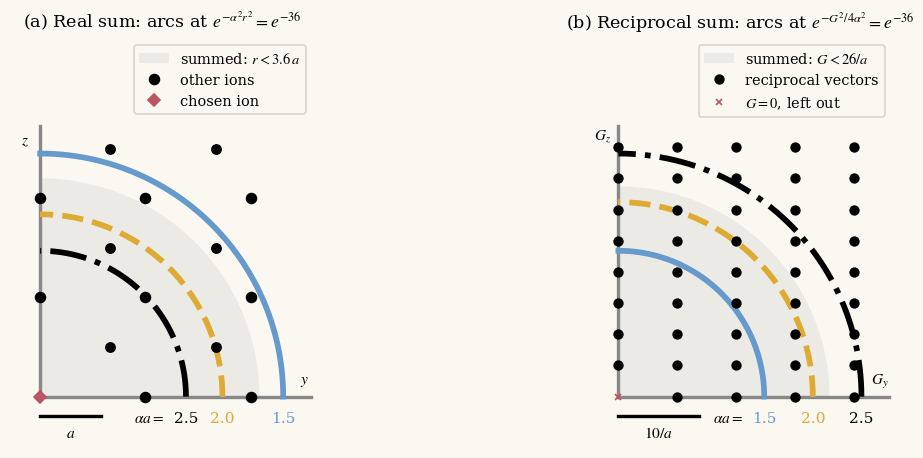

**Panel (a), the red diamond.** The task is to find the electric field gradient at this ion. The model is a hexagonal close-packed crystal of equal point charges in a uniform, neutralising background, with nearest neighbours a distance $a$ apart. Ewald's method splits the job into a sum over ions (a) and a sum over waves that fit the lattice (b), each wave being one dot at wave vector $G$. You must choose $\alpha$, which shares the work between them. If both sums are complete, the total doesn't depend on it.

**Panel (a), between the grey edge and the blue arc.** Grey marks what your program adds up. Each arc shows where the damping factor has dropped to $e^{-36}\approx 2\times10^{-16}$, about the rounding error of ordinary computer arithmetic. Count the ions stranded in this strip: with the blue setting, they are left out too early for that standard.

**Panel (b), the outermost arc.** The colours have reversed their order. A larger $\alpha$ makes the ion sum fade sooner and the wave sum fade later, so here it is black that overshoots the grey.

**Both panels, the grey edges.** For full machine precision, choose the colour whose arc stays inside the grey on both sides. The number printed below that arc is your $\alpha a$.

**Both panels, where the arcs meet the horizontal axes.** Use the scale bars to multiply one colour's two radii. Blue gives $4a\times 18/a=72$, and the other colours give the same, because the radii are $6/\alpha$ and $12\alpha$. So 72 is the price of this precision, whatever $\alpha$ you choose. The grey regions offer $3.6\times26\approx94$, which is more than you need.

**Panel (b), the outer rim of the grey.** Here you can spend that surplus on speed. Keep the ion cutoff at $3.6a$ and set $\alpha a=6/3.6\approx1.67$. The wave cutoff can then shrink to $72/3.6=20$, in units of $1/a$. The full sum fills a sphere, of which the panel shows a slice, so the number of waves falls to about $(20/26)^3\approx0.46$ of the original. That is less than half the work in this sum, at the same damping standard.

**Panel (b), the black arc again.** How much does overshooting cost? At the grey edge, black's damping factor is $e^{-26^2/(4\times2.5^2)}=e^{-27}$, or about $2\times10^{-12}$. Blue's at its own grey edge in (a) is smaller still, $e^{-(1.5\times3.6)^2}\approx e^{-29}$. If six significant figures are enough, any of the three colours will do: all give $0.00676132$ for the gradient along $z$, in units of ion charge$/(4\pi\varepsilon_0a^3)$, at the ideal height-to-edge ratio $\sqrt{8/3}$ drawn here.